## Appendix: Double-front profile for a two-step diffusivity

### A.1 Premises and conventions

A dopant enters a semi-infinite crystal that occupies $x\ge 0$. Its concentration is $C(x,t)$ and its flux, counted positive into the crystal, is $J(x,t)$. The derivation rests on five premises.

1. The temperature is constant, and transport is one-dimensional with $J=-D(C)\,\partial C/\partial x$.
2. The diffusivity has two positive constant values, $D=D_1$ for $C>C^*$ and $D=D_2$ for $C<C^*$.
3. The surface concentration is held at $C(0,t)=C_0$ for $t>0$, with $C_0>C^*>0$.
4. The crystal starts undoped, $C(x,0)=0$ for $x>0$, and $C\to0$ as $x\to\infty$.
5. The dopant is conserved, and $C$ is continuous in $x$ for $t>0$.

The error functions are

$$
\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-u^2}\,du,\qquad \operatorname{erfc}z=1-\operatorname{erf}z .
$$

The *kink* is the plane $x^*(t)$ at which $C=C^*$. The first front is this plane. The second front, defined in A.6, is the plane at which the dopant compensates a uniform background of opposite type.

### A.2 Reduction to one variable

Away from the kink, conservation reads

$$
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D\,\frac{\partial C}{\partial x}\right).
$$

The premises contain no fixed length, so a solution is sought in the form

$$
C(x,t)=f(\lambda),\qquad \lambda=\frac{x}{2\sqrt t}.
$$

Here $\lambda$ has the dimension of the square root of a diffusivity. The chain rule gives

$$
\frac{\partial C}{\partial t}=-\frac{\lambda}{2t}f'(\lambda),\qquad
\frac{\partial C}{\partial x}=\frac{1}{2\sqrt t}f'(\lambda),\qquad
\frac{\partial}{\partial x}\left(D\frac{\partial C}{\partial x}\right)=\frac{1}{4t}\,(Df')' .
$$

Multiplication of the diffusion equation by $4t$ leaves

$$
(Df')'=-2\lambda f' .
$$

The time has dropped out. The boundary and initial conditions become $f(0)=C_0$ and $f(\infty)=0$. The second of these covers both the initial condition and the condition at great depth, because $\lambda\to\infty$ in both cases.

The kink lies at a fixed value $\lambda=b$, where $f(b)=C^*$. Its position is therefore

$$
x^*(t)=2b\sqrt t .
$$

### A.3 Flux at the kink

Consider a thin slab that moves with the kink at speed $v=dx^*/dt$. As the slab thickness tends to zero, it holds no dopant, and conservation requires

$$
J_+-J_-=v\,(C_+-C_-),
$$

where the signs denote the deep side and the surface side. Continuity of $C$ makes the right side zero, so $J_+=J_-$. The quantity

$$
g(\lambda)=D f'(\lambda)=-2\sqrt t\,J
$$

is thus continuous at $\lambda=b$, although $D$ and $f'$ separately jump there.

Substituting $f'=g/D$ into the reduced equation gives $g'=-2\lambda g/D$. With $g(0)=-G$, integration from the surface gives

$$
g(\lambda)=-G\,e^{-\lambda^2/D_1}\qquad(0\le\lambda\le b).
$$

Continuing from the value at $b$ with the diffusivity $D_2$ gives

$$
g(\lambda)=-G\,e^{-b^2/D_1}\,e^{-(\lambda^2-b^2)/D_2}\qquad(\lambda\ge b).
$$

The two unknown constants are $G$ and $b$. Two concentration differences fix them.

### A.4 The kink condition and the profile

Between the surface and the kink the concentration falls by $C_0-C^*$. Since $f'=g/D_1$ there,

$$
C_0-C^*=\frac{G}{D_1}\int_0^b e^{-\lambda^2/D_1}\,d\lambda
=\frac{\sqrt\pi\,G}{2\sqrt{D_1}}\operatorname{erf}\frac{b}{\sqrt{D_1}} .
$$

Beyond the kink it falls by $C^*$. Since $f'=g/D_2$ there,

$$
C^*=\frac{G}{D_2}e^{-b^2/D_1+b^2/D_2}\int_b^\infty e^{-\lambda^2/D_2}\,d\lambda
=\frac{\sqrt\pi\,G}{2\sqrt{D_2}}\,e^{-b^2/D_1+b^2/D_2}\operatorname{erfc}\frac{b}{\sqrt{D_2}} .
$$

Each relation can be solved for $G$. Equating the two expressions and multiplying by $\tfrac12\sqrt\pi\,e^{-b^2/D_1}$ yields the kink condition

$$
\boxed{\;\sqrt{D_1}\,(C_0-C^*)\,\frac{e^{-b^2/D_1}}{\operatorname{erf}(b/\sqrt{D_1})}
=\sqrt{D_2}\,C^*\,\frac{e^{-b^2/D_2}}{\operatorname{erfc}(b/\sqrt{D_2})}\;}
$$

Integrating $f'$ up to a general depth, and eliminating $G$ with the relation for the same branch, gives the profile. For $0\le x\le x^*$,

$$
C(x,t)=C_0-(C_0-C^*)\,\frac{\operatorname{erf}\!\big(x/2\sqrt{D_1t}\big)}{\operatorname{erf}(b/\sqrt{D_1})},
$$

and for $x\ge x^*$,

$$
C(x,t)=C^*\,\frac{\operatorname{erfc}\!\big(x/2\sqrt{D_2t}\big)}{\operatorname{erfc}(b/\sqrt{D_2})} .
$$

Both branches decrease with depth. The first therefore stays above $C^*$ and the second below it, so each region has the diffusivity that was assigned to it.

**The condition has one positive root.** Its left side decreases strictly from $+\infty$ to $0$ as $b$ runs from $0$ to $\infty$, because the exponential decreases and the error function increases. For the right side, substitute $v=z+u$ in the integral for $\operatorname{erfc}z$:

$$
e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2uz}\,du .
$$

This integral is positive and decreases strictly to zero as $z$ grows. Its reciprocal, $e^{-z^2}/\operatorname{erfc}z$, therefore increases strictly from $1$ to $+\infty$. The right side of the kink condition starts at $\sqrt{D_2}\,C^*$ and increases without bound. The two continuous curves cross once.

**Dimensionless form.** Define

$$
\beta=\frac{b}{\sqrt{D_1}},\qquad \rho=\sqrt{\frac{D_1}{D_2}},\qquad \gamma=\frac{b}{\sqrt{D_2}}=\rho\beta .
$$

Division of the kink condition by $\sqrt{D_2}\,C^*$ gives

$$
\rho\,\frac{C_0-C^*}{C^*}\,\frac{e^{-\beta^2}}{\operatorname{erf}\beta}
=\frac{e^{-\rho^2\beta^2}}{\operatorname{erfc}(\rho\beta)} .
$$

Thus $\beta$ depends on the ratios $C_0/C^*$ and $D_1/D_2$, while the process time enters through $x^*=2\beta\sqrt{D_1t}$.

**Equal diffusivities.** For $D_1=D_2=D$ the exponentials cancel, and the condition becomes $(C_0-C^*)\operatorname{erfc}\beta=C^*\operatorname{erf}\beta$. Hence $\operatorname{erfc}\beta=C^*/C_0$. Inserting this value into either branch gives $C=C_0\operatorname{erfc}(x/2\sqrt{Dt})$, the profile for a single constant diffusivity.

### A.5 Uniqueness

The form $f(\lambda)$ was an ansatz. It remains to show that it misses no other solution. Consider solutions in the following class. On every interval $0<t<T$, both $C$ and $\sqrt t\,|J|$ lie below a bounded, integrable function of $x$, and $\int_0^\infty C\,dx\to0$ as $t\to0$. The profile found above belongs to this class because it and its flux have Gaussian decay in depth, and its integral is proportional to $\sqrt t$.

Introduce the flux potential

$$
\Phi(C)=\int_0^C D(C')\,dC',\qquad J=-\frac{\partial\Phi}{\partial x}.
$$

Since $D$ is positive, $\Phi$ increases strictly with $C$. For two solutions $C_a$ and $C_b$, let $u=C_a-C_b$ and $p=\Phi(C_a)-\Phi(C_b)$. Then $p=0$ at $x=0$, and $u$ vanishes initially. Conservation in integrated form is

$$
\int_0^T\!\!\int_0^\infty\left(u\,\frac{\partial\psi}{\partial t}-\frac{\partial p}{\partial x}\frac{\partial\psi}{\partial x}\right)dx\,dt=0
$$

for test functions $\psi$ that vanish at $x=0$, at great depth and at $t=T$. Choose

$$
\psi(x,t)=\int_t^T p(x,s)\,ds .
$$

This choice meets the three conditions, and it satisfies $\partial\psi/\partial t=-p$. Consequently,

$$
\frac{\partial p}{\partial x}\frac{\partial\psi}{\partial x}
=-\frac12\frac{\partial}{\partial t}\left(\frac{\partial\psi}{\partial x}\right)^2 .
$$

Time integration of this expression leaves the value at $t=0$, and the conservation identity becomes

$$
\int_0^T\!\!\int_0^\infty u\,p\,dx\,dt+\frac12\int_0^\infty\left(\frac{\partial\psi}{\partial x}\right)^2_{t=0}dx=0 .
$$

Because $\Phi$ increases strictly, $u\,p\ge0$, with equality where $u=0$. Both integrals are nonnegative and their sum vanishes, so $u=0$ throughout. The constructed profile is the unique solution in the stated class.

### A.6 Slopes, dose and second front

**Slopes at the kink.** Flux continuity gives

$$
\frac{(\partial C/\partial x)_+}{(\partial C/\partial x)_-}=\frac{D_1}{D_2}.
$$

For $D_2>D_1$ the profile becomes flatter on crossing the kink and continues as a tail. For $D_2<D_1$ it becomes steeper and forms a shoulder.

**Total dose.** At the surface $J(0,t)=G/(2\sqrt t)$. Integration over time gives the dopant taken up per unit area, $Q=G\sqrt t$. With $G$ from the first relation in A.4,

$$
Q(t)=2\,(C_0-C^*)\sqrt{\frac{D_1t}{\pi}}\;\frac{1}{\operatorname{erf}\beta}.
$$

**Dose in the deep branch.** Integration by parts gives

$$
\int_\gamma^\infty\operatorname{erfc}z\,dz=\frac{e^{-\gamma^2}}{\sqrt\pi}-\gamma\operatorname{erfc}\gamma .
$$

With $x=2\sqrt{D_2t}\,z$, the dopant beyond the kink is

$$
Q_{\rm deep}(t)=\int_{x^*}^{\infty}C\,dx
=2C^*\sqrt{D_2t}\left(\frac{e^{-\gamma^2}}{\sqrt\pi\,\operatorname{erfc}\gamma}-\gamma\right).
$$

Both doses grow as $\sqrt t$, so the fraction $Q_{\rm deep}/Q$ is independent of time.

**Compensation front.** Let the crystal contain a uniform density $N_D$ of ionised donors, with $0<N_D<C^*$. Let each dopant atom count as one ionised acceptor, and let the donors leave the diffusivity unchanged. The net doping $C-N_D$ vanishes at $x_j$, which lies beyond the kink because $N_D<C^*$. Writing $x_j=2\zeta\sqrt{D_2t}$ and using the deep branch gives

$$
\operatorname{erfc}\zeta=\frac{N_D}{C^*}\operatorname{erfc}\gamma .
$$

The function $\operatorname{erfc}$ decreases strictly from $1$ to $0$ on the positive axis, so this equation has one positive root. The two fronts keep a fixed ratio of depths,

$$
\frac{x_j}{x^*}=\frac{\zeta}{\gamma}.
$$

A higher $C_0$, with the other parameters fixed, raises the left side of the kink condition and moves its root to larger $b$. Then $\operatorname{erfc}\gamma$ falls and $\zeta$ rises, so both fronts move deeper. A change of $N_D$ moves the compensation front and leaves the kink in place.

### A.7 Numerical illustration: a double Zn front in InP

Take a model n-type InP layer into which Zn diffuses from a constant surface source. The process time is set to 1800 s. Zn follows the premises above, including the acceptor count of A.6. All material parameters of the model are assumed:

| Assumed parameter | Value |
|---|---:|
| surface concentration $C_0$ | 2 × 10¹⁸ cm$^{-3}$ |
| step concentration $C^*$ | 5 × 10¹⁷ cm$^{-3}$ |
| diffusivity above the step, $D_1$ | 10⁻¹² cm$^2$ s$^{-1}$ |
| diffusivity below the step, $D_2$ | 10⁻¹¹ cm$^2$ s$^{-1}$ |
| donor background $N_D$ | 10¹⁶ cm$^{-3}$ |

The ratios needed in the dimensionless kink condition are $\rho=$ 0.316 and $(C_0-C^*)/C^*=$ 3. Its root is $\beta=$ 0.561, and hence $\gamma=\rho\beta=$ 0.178. The first front lies at

$x^*=2\beta\sqrt{D_1t}=$ 476 nm.

For the second front, the compensation equation gives $\zeta=$ 1.70, and therefore

$x_j=2\zeta\sqrt{D_2t}=$ 4570 nm.

The compensation front is 9.59 times as deep as the kink. The slope just beyond the kink is 0.100 times the slope just before it, so this choice of diffusivities produces a tail.

Joining the two branches of A.4 at the kink gives the Zn profile, plotted here against depth at $t=$ 1800 s with the assumed parameters of the table. The concentration drops steeply to $C^*$ at the first front, where the curve bends into a flatter tail that meets the donor background $N_D$ at the second front.

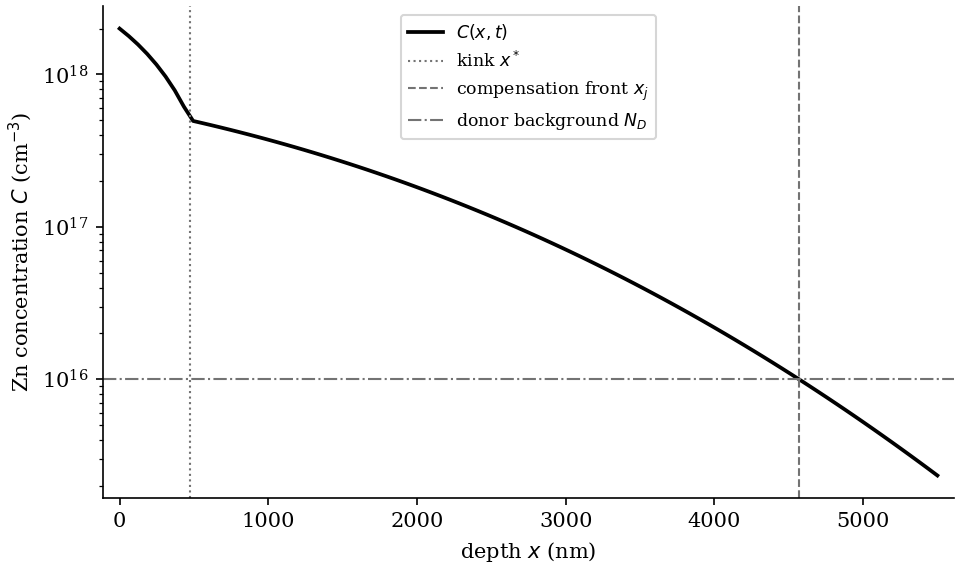

The two branches give the following concentrations at selected depths:

| Depth (nm) | Branch | Zn concentration (cm$^{-3}$) |
|---:|---|---:|
| 200 | surface | 1.32 × 10¹⁸ |
| 476 | kink | 5 × 10¹⁷ |
| 1000 | deep | 3.73 × 10¹⁷ |
| 3000 | deep | 7.10 × 10¹⁶ |
| 4570 | compensation | 10¹⁶ |

The total dose is $Q=$ 1.25 × 10¹⁴ cm$^{-2}$, of which $Q_{\rm deep}=$ 6.77 × 10¹³ cm$^{-2}$ lies beyond the kink. The deep branch thus holds a fraction 0.540 of the Zn, more than half, although its concentration is everywhere below $C^*$. These depths and doses belong to the model with the assumed parameters.